# Response of the Coulomb sum of a NaCl(001) monolayer to six changes

I sum the Coulomb energy of a NaCl(001) monolayer cell by cell over a finite window. How does the result respond, in sign and size, if I buckle the layer, choose a cell without a dipole, keep a single row, stack layers into a crystal, charge the cell, or ask for the potential instead of the energy? For each change I first predict the answer from the convergence criterion and then do the sum.

## The criterion

In periodic Hartree–Fock theory with a local basis, I assign each nucleus and each product of basis functions in the density to a cell. The Coulomb energy is then a lattice series over translated copies of one charge distribution. I treat this series, leave exchange aside, and represent the distribution by point charges $q_\alpha$ at positions $\mathbf r_\alpha$. With $\kappa=1/4\pi\varepsilon_0$, the interaction of two cells a lattice vector $\mathbf R$ apart and the energy per cell are

$$W(\mathbf R)=\kappa\sum_{\alpha\beta}\frac{q_\alpha q_\beta}{|\mathbf R+\mathbf r_\beta-\mathbf r_\alpha|},\qquad E=E_{\rm cell}+\frac12\sum_{\mathbf R\ne0}W(\mathbf R),$$

where $E_{\rm cell}$ is the energy within one cell. Exchanging $\alpha$ and $\beta$ shows that $W$ is even in $\mathbf R$.

When $R$ exceeds the diameter of a sphere enclosing the cell's charges, the multipole expansion applies, and moments of orders $l$ and $l'$ interact as $R^{-(l+l'+1)}$ times a function of direction. In a $d$-dimensional lattice the number of cells in a shell grows as $R^{d-1}dR$. The sum of magnitudes is therefore bounded by a multiple of $\int R^{d-2-l-l'}dR$, and the series converges absolutely if

$$l+l'+1>d .$$

Let $\ell$ be the lowest order with a nonzero moment. The slowest term of the energy has $l=l'=\ell$. The potential is probed by a point charge, so its slowest term has $l=\ell$ and $l'=0$. Absolute convergence is secured when the following moments vanish, the quadrupole being the traceless one:

| Lattice | Energy, $2\ell+1>d$ | Potential, $\ell+1>d$ |
|---|---|---|
| chain, $d=1$ | charge | charge |
| slab, $d=2$ | charge | charge, dipole |
| crystal, $d=3$ | charge, dipole | charge, dipole, quadrupole |

In the convergent cases, the energy omitted outside a window of size $L$ is $O(L^{d-2\ell-1})$. If $l+l'+1=d$ and the function of direction is nonzero along some lattice vector, the sum of magnitudes diverges logarithmically. A distant region of fixed shape then contributes an amount independent of its size, so the limit can depend on the shape of the window.

## The reference layer

My model has point ions $\pm q$ with an assumed charge $q/e$ = 1. I also assume that the layer keeps the bulk neighbour distance $b=a/2$ = 2.82 Å, where $a$ = 5.64 Å is the compiled lattice constant of halite at 300 K (listed by Wikipedia). All results below belong to this model. Its energy unit is $U=\kappa q^2/b$ = 5.106 eV.

The lattice vectors are $\mathbf a_1=b(1,1,0)$ and $\mathbf a_2=b(1,-1,0)$, and the cell area is $A=2b^2$. The cell holds Na at the origin and Cl at $\mathbf t=b(1,0,\eta)$, with $\eta=0$ for the flat layer. Its dipole $\mathbf p=-q\mathbf t$ has an in-plane part of size $p_\parallel=qb$ and a normal part of size $p_z=\eta qb$.

The window contains the cells $i\mathbf a_1+j\mathbf a_2$ with $|i|,|j|\le N$. It is a square with $n=2N+1$ cells per side and half-side $L=nb/\sqrt2$. Because the window is symmetric under inversion, the truncated energy is $E_n=U(G_1-G_2)$, with

$$G_1=\sum_{(i,j)\ne(0,0)}\frac1{\sqrt{2i^2+2j^2}},\qquad G_2=\sum_{i,j}\frac1{\sqrt{2(i+\frac12)^2+2(j+\frac12)^2+\eta^2}} .$$

To obtain the limit independently, I insert $1/r=(2/\sqrt\pi)\int_0^\infty e^{-r^2x^2}dx$, which factorises both sums:

$$\frac{E_\infty}{U}=\frac2{\sqrt\pi}\int_0^\infty\left[\theta_0^2-1-e^{-\eta^2x^2}\theta_{1/2}^2\right]dx,\qquad \theta_s=\sum_{i=-\infty}^{\infty}e^{-2x^2(i+s)^2}.$$

I call $T=E_\infty-E_n$ the tail. A negative tail means that the truncated sum lies too high.

Here $\ell=1$ and $d=2$, so I expect absolute convergence with $T\propto1/n$. The leading interaction is

$$W\simeq\kappa\,\frac{p^2-3(\mathbf p\cdot\hat{\mathbf R})^2}{R^3}.$$

The fourfold symmetry of the window lets me replace $(\mathbf p\cdot\hat{\mathbf R})^2$ by $p_\parallel^2/2$. Outside the square,

$$\int\frac{d^2R}{R^3}=\frac8L\int_0^{\pi/4}\cos\varphi\,d\varphi=\frac{4\sqrt2}{L}.$$

Replacing the omitted sum by this integral gives

$$T\simeq\frac{\kappa}{2A}\left(p_z^2-\frac{p_\parallel^2}{2}\right)\frac{4\sqrt2}{L}=-(1-2\eta^2)\,\frac Un. \tag{1}$$

The replacement is a midpoint rule, whose error is two powers of $1/n$ higher. So is the next multipole term, because $W$ is even. The remainder in (1) is thus $O(n^{-3})$.

For the flat layer, $E_\infty$ = −8.249 eV per ion pair. At my reference size $n$ = 15, equation (1) predicts a tail of -340.4 meV, and the sum gives -339.9 meV. Each change below starts from this flat layer.

## 1. I buckle the layer

**Reasoning.** I lift all Cl ions by $\eta b$ at fixed in-plane positions. Neither $\ell$ nor $d$ changes, so convergence stays absolute. The normal dipoles stand side by side and repel, which opposes the net attraction of the in-plane dipoles. By (1), the tail should halve at $\eta=1/2$, lose its leading term at $\eta=1/\sqrt2$, and have the opposite sign with the original size at $\eta=1$. The limit itself must rise, because every Na–Cl distance grows while the distances between like ions stay fixed.

**Calculation** at $n$ = 15:

| $\eta$ | $E_\infty$ (eV) | Predicted tail (meV) | Summed tail (meV) |
|---|---|---|---|
| 0 | -8.249 | -340.4 | -339.9 |
| $1/2$ | -4.941 | -170.2 | -169.2 |
| $1/\sqrt2$ | -2.238 | 0 | 1.4 |
| 1 | 2.110 | 340.4 | 342.1 |

At $\eta=1/\sqrt2$ less than a hundredth of the flat tail remains, although the cell dipole has grown. Since the tail depends on $\eta$, it does not cancel in an energy difference: to leading order, a fixed window underestimates the buckling energy by $2\eta^2U/n$.

## 2. I choose a cell without a dipole

**Reasoning.** I regroup the same ions into squares of side $b$ with alternating charges, repeated on a square lattice of period $2b$. Charge and dipole vanish, so $\ell=2$ and the tail should fall as $n^{-3}$. The cell is a product of charge differences along $x$ and $y$, which makes $W$ a second difference of $1/R$ in each direction:

$$W\simeq\kappa q^2b^4\,\partial_x^2\partial_y^2\frac1R=\kappa q^2b^4\,\frac{105\cos^2\varphi\sin^2\varphi-12}{R^5}.$$

Here $\varphi$ is measured from the $x$ axis. The interaction is attractive along the axes, where the nearest omitted cells lie, so I expect a negative tail. The integral outside a square of half-side $L$ is

$$\frac{8}{3L^3}\int_0^{\pi/4}(105\cos^2\varphi\sin^2\varphi-12)\cos^3\varphi\,d\varphi=-\frac{3}{\sqrt2\,L^3}.$$

The cell area is now $4b^2$, the half-side is $L=nb$, and each cell holds two ion pairs. Per pair I predict

$$T\simeq-\frac{3U}{16\sqrt2\,n^3}. \tag{2}$$

**Calculation.** Collecting equal separations turns the energy per pair into $U\sum(-1)^{i+j}v_iv_j/\sqrt{i^2+j^2}$. The sum runs over $|i|,|j|\le n$ without the origin, with $v_i=1/2$ for $|i|=n$ and $v_i=1$ otherwise. Measured from the same $E_\infty$ as before, the tail at $n$ = 15 is −0.2004 meV, against the predicted −0.2006 meV.

For a tail of magnitude 1 meV, equation (1) requires $n\approx$ 5100 with the two-ion cell. Equation (2) requires $n\approx$ 8.8 with the four-ion cell.

## 3. I keep a single row

**Reasoning.** The two-ion cells now form a chain along $x$ with period $2b$. With $\ell=1$ and $d=1$, the tail should fall as $n^{-2}$. All dipoles lie head to tail and attract, with $W\simeq-2\kappa q^2b^2/R^3$. The two ends cancel the factor $1/2$ in the energy, and $L=nb$, so

$$T\simeq\frac1{2b}\int_L^\infty W\,dR=-\frac{U}{2n^2}.$$

The tail keeps its sign and shrinks by a factor $2n$ relative to the layer.

**Calculation.** The truncated energy is

$$\frac{E_n}{U}=-1+\sum_{i=1}^N\left(\frac1i-\frac1{2i+1}-\frac1{2i-1}\right),$$

and the alternating harmonic series gives the limit $-2\ln2$. At $n$ = 15 the tail is −11.32 meV, against the predicted −11.35 meV.

How fast does the tail vanish as I enlarge the window? I plot its predicted magnitude per ion pair at $\eta=0$ on logarithmic axes for the layer with the two-ion cell, the single row and the layer with the four-ion cell, together with the direct sums at $n=3$, $7$ and 15. Even for these small windows the sums follow the lines, whose slopes $d-2\ell-1$ are $-1$, $-2$ and $-3$, and at $n$ = 15 only the four-ion cell has brought the tail below the marked 1 meV.

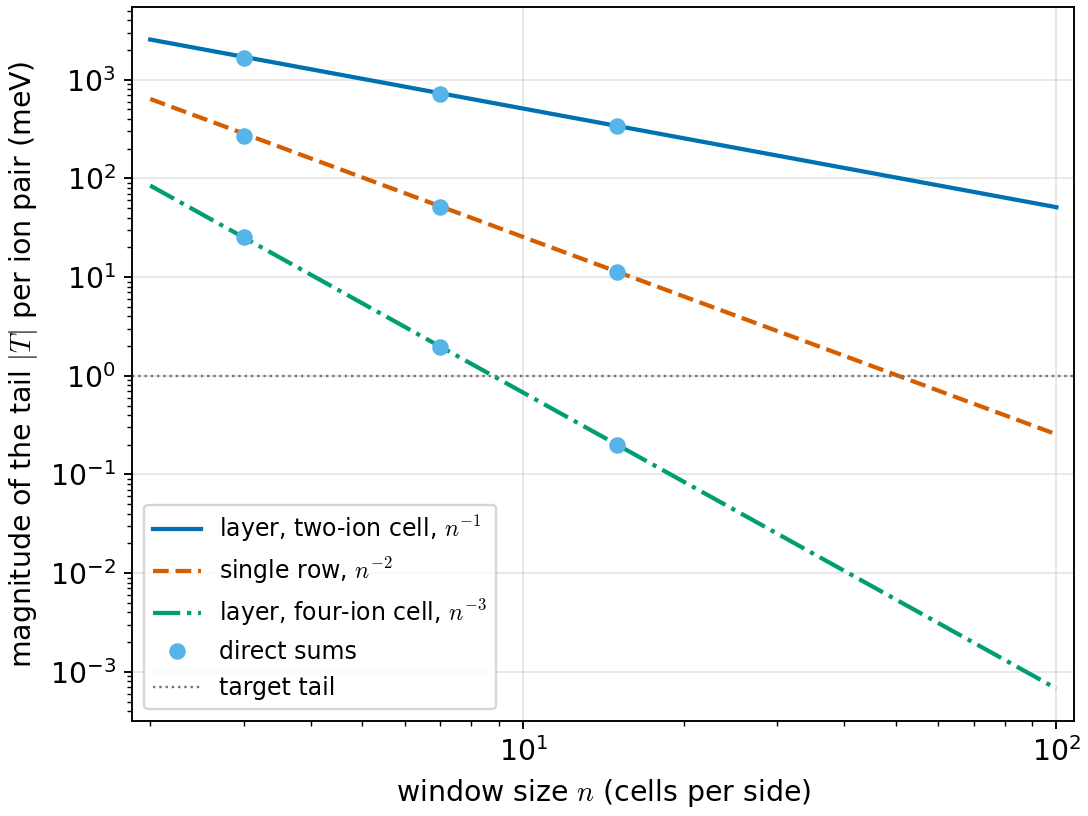

## 4. I stack the layers into a crystal

**Reasoning.** The two-ion cells now sit at $b(i,j,k)$ with $i+j+k$ even, and the cell volume is $V=2b^3$. This is the borderline case $2\ell+1=d$, so I expect a dependence on window shape that survives as the window grows.

I start from the cube $|i|,|j|,|k|\le N$. Its dipole terms cancel by cubic symmetry and the remaining terms converge absolutely, so this sequence of sums has a limit. I then reduce the height along $z$ by a factor $\gamma$. The removed cells lie above and below the central one, around the direction in which parallel dipoles repel. The energy should therefore fall.

For the size, I write $W\simeq-\kappa p^2\partial_x^2(1/R)$ and integrate along $x$ over the removed region:

$$E_{\rm box}-E_{\rm cube}\simeq\frac{\kappa p^2}{2V}\int_{\rm removed}\partial_x^2\frac1R\,d^3R=\frac{\kappa p^2}{V}\,(\Omega_{\rm box}-\Omega_{\rm cube}).$$

Here $\Omega=4\arctan\left(\gamma/\sqrt{2+\gamma^2}\right)$ is the solid angle that one face normal to $x$ subtends at the centre, equal to $2\pi/3$ for the cube. Since $\kappa p^2/V=U/2$,

$$E_{\rm box}-E_{\rm cube}\simeq U\left[2\arctan\frac{\gamma}{\sqrt{2+\gamma^2}}-\frac\pi3\right].$$

The window size has dropped out. For $\gamma=1/3$ I predict −3.044 eV per pair.

**Calculation.** Summing $-W/2$ over the removed cells gives −3.055 eV when I cut 9 layers to 3, and −3.046 eV when I cut 15 layers to 5. The two shapes lead to different limits, so the energy of the crystal with this cell is conditionally convergent.

## 5. I charge the cell

**Reasoning.** Back in the flat layer, I give Na the charge $(1+\delta)q$, with an assumed $\delta$ = 0.1. Now $\ell=0$ and $2\ell+1<d$. The net charges repel, so the energy should grow without bound, in proportion to $n$. Weighting the like and unlike pairs by their charges gives

$$E_n(\delta)=U\left[\frac{(1+\delta)^2+1}{2}G_1-(1+\delta)G_2\right]=(1+\delta)E_n(0)+\frac{\delta^2}{2}UG_1 .$$

The integral of $1/R$ over the window is $8L\ln(1+\sqrt2)$, so $G_1/2$ grows as $cn$ with $c=\sqrt2\ln(1+\sqrt2)$. Keeping the leading dependence on $n$ of each part,

$$E_n(\delta)\simeq\text{const}+U\left[\frac{1+\delta}{n}+c\,\delta^2n\right].$$

I predict a minimum at $n_*=\sqrt{(1+\delta)/c}\,/\delta$ = 9.39, followed by a linear rise. Enlarging the window from $n$ = 9 to 15 should change the energy by 132 meV.

**Calculation.** The sum at $n=9$ lies below those at $n=7$ and $n=11$. From $n$ = 9 to 15 it rises by 134 meV, whereas the neutral layer falls by 225 meV. Near $n_*$ successive sums are stationary even though the series diverges, so a small difference between them does not establish convergence.

## 6. I ask for the potential

**Reasoning.** For the neutral two-ion cell in the layer, the potential has $\ell+1=d$. It is borderline although the energy converges absolutely. I evaluate it at the bond midpoint $\mathbf t/2$ of the central cell. The centred window gives zero there, because inversion through this point exchanges Na and Cl.

Now I add a second square of $n\times n$ cells on the $+\mathbf a_1$ side. Each added cell contributes

$$\kappa q\left(\frac1{|\mathbf R-\mathbf t/2|}-\frac1{|\mathbf R+\mathbf t/2|}\right)\simeq\kappa q\,\frac{\mathbf t\cdot\mathbf R}{R^3}.$$

These cells turn their Na ends towards the midpoint, so the potential should rise. Let $\xi$ and $\zeta$ be coordinates along $\mathbf a_1$ and $\mathbf a_2$. The component of $\mathbf t$ along $\xi$ is $b/\sqrt2$, and the term odd in $\zeta$ cancels:

$$\Delta\phi\simeq\frac{\kappa qb}{\sqrt2A}\int_L^{3L}d\xi\int_{-L}^{L}\frac{\xi\,d\zeta}{(\xi^2+\zeta^2)^{3/2}}=\frac{U}{\sqrt2\,q}\left(\operatorname{arsinh}1-\operatorname{arsinh}\frac13\right).$$

This is 2.000 V, independent of the window size.

**Calculation.** The sums give 1.995 V for $n$ = 9 and 1.998 V for $n$ = 15.

The field of the added cells is $O(1/L)$, so in the limit the offset is uniform over the cell. A uniform offset adds $-e\,\Delta\phi\,\mathbf S$ to the Fock matrix, where $\mathbf S$ is the overlap matrix. It leaves the orbitals unchanged and lowers every orbital energy by 2.00 eV. The energy of a neutral cell is unaffected by a uniform potential, in agreement with its absolute convergence.

The four-ion cell, with $\ell=2$, removes this ambiguity in the layer. In the crystal it makes the energy absolutely convergent but leaves the potential borderline. There I take a cube of eight alternating charges. Its Cartesian moments factorise into differences along $x$, $y$ and $z$, and vanish unless each coordinate appears at least once. Its lowest moment is therefore $xyz$, with $\ell=3$, and both energy and potential converge absolutely in three dimensions.